# How far the highest image can lie below the saddle

Dear colleague,

The barrier read from a chain of images is the energy of the highest image minus the energy of the initial minimum. If the images lie on the minimum-energy path, this reading cannot exceed the barrier of that path, and it falls short by at most $Kh^2/8$. Here $h$ is the arc spacing of the images and $K$ bounds the magnitude of the energy curvature along the path near the saddle. I derive this below and apply it to a model of a Cu adatom hopping over the bridge site of Cu(001), with five intermediate images.

## Premises and conventions

Let $\mathbf R$ collect the Cartesian coordinates of all atoms that are allowed to move, without mass weighting, and let $V(\mathbf R)$ be their potential energy. The path $\mathbf R(s)$ runs from the initial minimum at $s=0$ to the final minimum at $s=L$. The parameter $s$ is arc length in this many-atom space, so the tangent $\mathbf t=d\mathbf R/ds$ has unit length. The energy profile is $E(s)=V(\mathbf R(s))$, and primes denote derivatives with respect to $s$.

I use four premises.

1. **Path.** $\mathbf R(s)$ is a minimum-energy path: at each of its points the gradient $\nabla V$ has no component perpendicular to $\mathbf t$. Both $V$ and $\mathbf R(s)$ are twice continuously differentiable, and hence so is $E(s)$.
2. **Saddle.** The highest point of the profile lies at $s^*$ with $0<s^*<L$. I write $E^*=E(s^*)$.
3. **Images.** There are $n$ intermediate images and two end images. All lie on the path, at $s_k=kh$ with $k=0,1,\dots,n+1$ and $h=L/(n+1)$. Their energies are those of the same function $V$.
4. **Curvature.** $|E''(s)|\le K$ at all points of the path with $|s-s^*|\le h/2$.

The barrier of the path and the barrier read from the images are

$$E_b=E^*-E(0),\qquad E_b^{\rm im}=\max_k E(s_k)-E(0).$$

The quantity to be bounded is the deficit $\Delta=E_b-E_b^{\rm im}$. The claim is

$$0\le\Delta\le\frac{Kh^2}{8}.$$

## Step 1: the deficit is an energy difference near the top

The initial minimum is itself an image, so $E(0)$ is the same number in both barriers and cancels:

$$\Delta=E^*-\max_k E(s_k).$$

Each image lies on the path, and $E^*$ is the largest energy on the path. Hence no image energy exceeds $E^*$, and $\Delta\ge0$. This is the left half of the claim.

## Step 2: some image lies within half a spacing

The end images sit at $s=0$ and $s=L$, and the saddle lies between them. There is therefore an index $j$ with $s_j\le s^*\le s_{j+1}$. The distances from the saddle to these two images are

$$a=s^*-s_j,\qquad b=s_{j+1}-s^*,\qquad a+b=h.$$

The smaller of two numbers is no larger than their mean. The distance $d=\min(a,b)$ from the saddle to the nearest image thus obeys

$$d\le\frac{a+b}{2}=\frac h2.$$

Equality requires $a=b$, which places the saddle midway between two images.

## Step 3: how much energy can be lost over the distance $d$

Let $\sigma=+1$ if the nearest image lies beyond the saddle and $\sigma=-1$ if it lies before it. Define $g(y)=E(s^*+\sigma y)$ for $0\le y\le d$. Then $g(0)=E^*$, and $g(d)$ is the energy of the nearest image. Because $\sigma^2=1$, the second derivative is $g''(y)=E''(s^*+\sigma y)$ for either direction.

The saddle is an interior maximum of a differentiable profile, so $E'(s^*)=0$ and $g'(0)=0$. Integration by parts gives

$$\int_0^d(d-y)\,g''(y)\,dy=\Big[(d-y)\,g'(y)\Big]_0^d+\int_0^d g'(y)\,dy .$$

The bracket vanishes at $y=d$ through its first factor and at $y=0$ through $g'(0)=0$. The remaining integral is $g(d)-g(0)$. Therefore

$$E^*-g(d)=-\int_0^d(d-y)\,g''(y)\,dy .$$

The weight $d-y$ is non-negative. Since $d\le h/2$, premise 4 applies throughout the interval and gives $-g''(y)\le K$. Hence

$$E^*-g(d)\le K\int_0^d(d-y)\,dy=\frac{Kd^2}{2}.$$

The linear term is absent because the profile is flat at its top. This is why the bound is quadratic in the distance.

## Step 4: from the nearest image to the highest

The highest image is at least as high as the nearest one, so $\max_kE(s_k)\ge g(d)$. The proof does not need the two to be the same image. Combining the steps,

$$\Delta\le E^*-g(d)\le\frac{Kd^2}{2}\le\frac K2\left(\frac h2\right)^2=\frac{Kh^2}{8}.$$

This completes the derivation.

## The factor 1/8 cannot be lowered

Take $L$ to be an odd multiple of $h$, at least $3h$, and put the saddle at $s^*=L/2$. It then lies midway between two images. Within half a spacing of it let

$$E(s)=E^*-\frac K2(s-s^*)^2 ,$$

and continue the profile smoothly downhill to a minimum on each side. Premise 4 holds, since $E''=-K$ on the interval. The two images beside the saddle have energy $E^*-Kh^2/8$, and all others are lower. Thus $\Delta=Kh^2/8$, and a smaller factor would fail for this profile.

## What to insert for $K$ and $h$

The curvature of the profile can be obtained from the Hessian $\mathsf H$, the matrix of second derivatives of $V$. By premise 1 the gradient is parallel to the tangent, and its component along the tangent is $\nabla V\cdot\mathbf t=E'$. Thus $\nabla V=E'\,\mathbf t$ on the path. Differentiating both sides with respect to $s$ gives

$$\mathsf H\,\mathbf t=E''\,\mathbf t+E'\,\mathbf t' .$$

Differentiating $\mathbf t\cdot\mathbf t=1$ gives $\mathbf t\cdot\mathbf t'=0$. Multiplication of the previous equation by $\mathbf t$ therefore leaves

$$E''=\mathbf t\cdot\mathsf H\,\mathbf t .$$

The bending of the path drops out of this expression. At the saddle $E'=0$, so the equation before it reduces to $\mathsf H\,\mathbf t=E''(s^*)\,\mathbf t$. The profile curvature at the top is then an eigenvalue of the Hessian. Call it $-k$, with $k\ge0$ because the profile has a maximum there.

Premise 4 requires $K\ge k$, but the value $k$ at one point need not bound the curvature over the interval. Consider the profile

$$E(s)=E^*-\frac k2(s-s^*)^2-q(s-s^*)^4,\qquad q>0,$$

near a saddle midway between two images, again falling away on both sides. Its deficit is

$$\Delta=\frac{kh^2}{8}+\frac{qh^4}{16},$$

which exceeds $kh^2/8$. The largest curvature magnitude within half a spacing is $K=k+3qh^2$, reached at the ends of the interval. With this $K$ the bound becomes $kh^2/8+3qh^4/8$, and it holds.

Two consequences concern the spacing.

- **Unequal spacing.** Step 2 used the length of the one gap that contains the saddle. If the images are unevenly spaced, let $h$ be the length of that gap, or the largest gap if the position of the saddle is unknown. Premise 4 must then hold with this $h$.
- **Straight-line distances.** The distance $|\mathbf R(s_{k+1})-\mathbf R(s_k)|$ cannot exceed the arc length between the same images. On a curved path it is smaller, so inserting it for $h$ can give a number below the proven bound.

If the distance $d$ to the nearest image is known, Step 3 gives the sharper statement $\Delta\le Kd^2/2$. In particular, an image exactly at the saddle gives $\Delta=0$.

## Illustration: the bridge hop with five intermediate images

The adatom moves from one fourfold hollow to the next across the bridge site between them. I model the profile by

$$E(s)=E_b\sin^2\frac{\pi s}{L},$$

with the energy zero at the initial minimum. The assumed barrier is $E_b=$ 0.5 eV and the assumed arc length is $L=$ 2.6 Å. The numbers below therefore belong to this model and are not measured properties of copper.

Two derivatives give

$$E''(s)=\frac{2\pi^2E_b}{L^2}\cos\frac{2\pi s}{L}.$$

The cosine has magnitude at most 1 and equals $-1$ at the bridge, $s=L/2$. Hence $K=2\pi^2E_b/L^2$, which is 1.46 eV/Å². Five intermediate images divide the path into six gaps, so $h=L/6$, or 0.433 Å. The guaranteed limit is

$$\frac{Kh^2}{8}=\frac{\pi^2E_b}{144},$$

which equals 34.3 meV.

The actual deficit follows from the image energies. In order along the path, the five intermediate images have energies

$$\frac{E_b}{4},\quad\frac{3E_b}{4},\quad E_b,\quad\frac{3E_b}{4},\quad\frac{E_b}{4}.$$

The third image sits exactly on the bridge. The deficit is therefore zero, although the bound, which makes no use of the saddle's position, allows 34.3 meV.

The same happens in this model for every odd $n$, because $s=L/2$ is then an image position. For even $n$ the bridge lies midway between two images, each at distance $h/2$. Their energy is $E_b\cos^2(\pi h/2L)$, and with $h=L/(n+1)$ the deficit is

$$\Delta=E_b\sin^2\frac{\pi}{2(n+1)}\le\frac{\pi^2E_b}{4(n+1)^2}=\frac{Kh^2}{8},$$

where the inequality is $\sin x\le x$ for $x\ge0$.

To express the deficit as a hop rate, take the Arrhenius law $\Gamma=\nu\exp(-E_b/k_BT)$ and keep the prefactor $\nu$ fixed. Replacing $E_b$ by $E_b-\Delta$ multiplies the rate by $\exp(\Delta/k_BT)$. At 300 K the neighbouring choices of $n$ compare as follows.

| Intermediate images | Spacing $h$ (Å) | Bound $Kh^2/8$ (meV) | Deficit $\Delta$ (meV) | Rate multiplied by |
|---|---|---|---|---|
| 4 | 0.520 | 49.3 | 47.7 | 6.34 |
| 5 | 0.433 | 34.3 | 0 | 1 |
| 6 | 0.371 | 25.2 | 24.8 | 2.61 |

Going from five images to six lowers the bound but raises the deficit, since the image on the bridge is lost.  With four images the deficit reaches 96.8 percent of its bound, so the bound is nearly exhausted there.

For your five-image chain, the bound by itself limits the overestimate of the hop rate to a factor of 3.76 at 300 K. The symmetry of the model profile reduces that factor to 1. If you want the bound alone to guarantee a deficit of at most 5 meV, the condition is

$$n+1\ge\frac{\pi}{2}\sqrt{\frac{E_b}{\Delta_{\max}}},$$

where $\Delta_{\max}$ is that tolerance. For this model the smallest sufficient number of intermediate images is 15.

The bound $Kh^2/8$ is compared with the actual deficit $\Delta$ of the model profile as the number of intermediate images varies, with $E_b$ fixed at 0.5 eV. For even $n$ the deficit lies just below the bound, while for odd $n$ it is zero. The bound, drawn as a continuous curve to guide the eye, passes below the tolerance of 5 meV between 14 and 15 images.

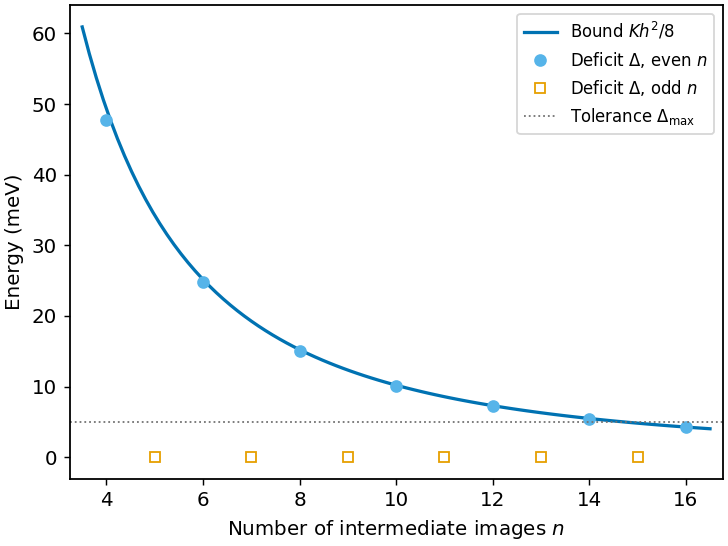

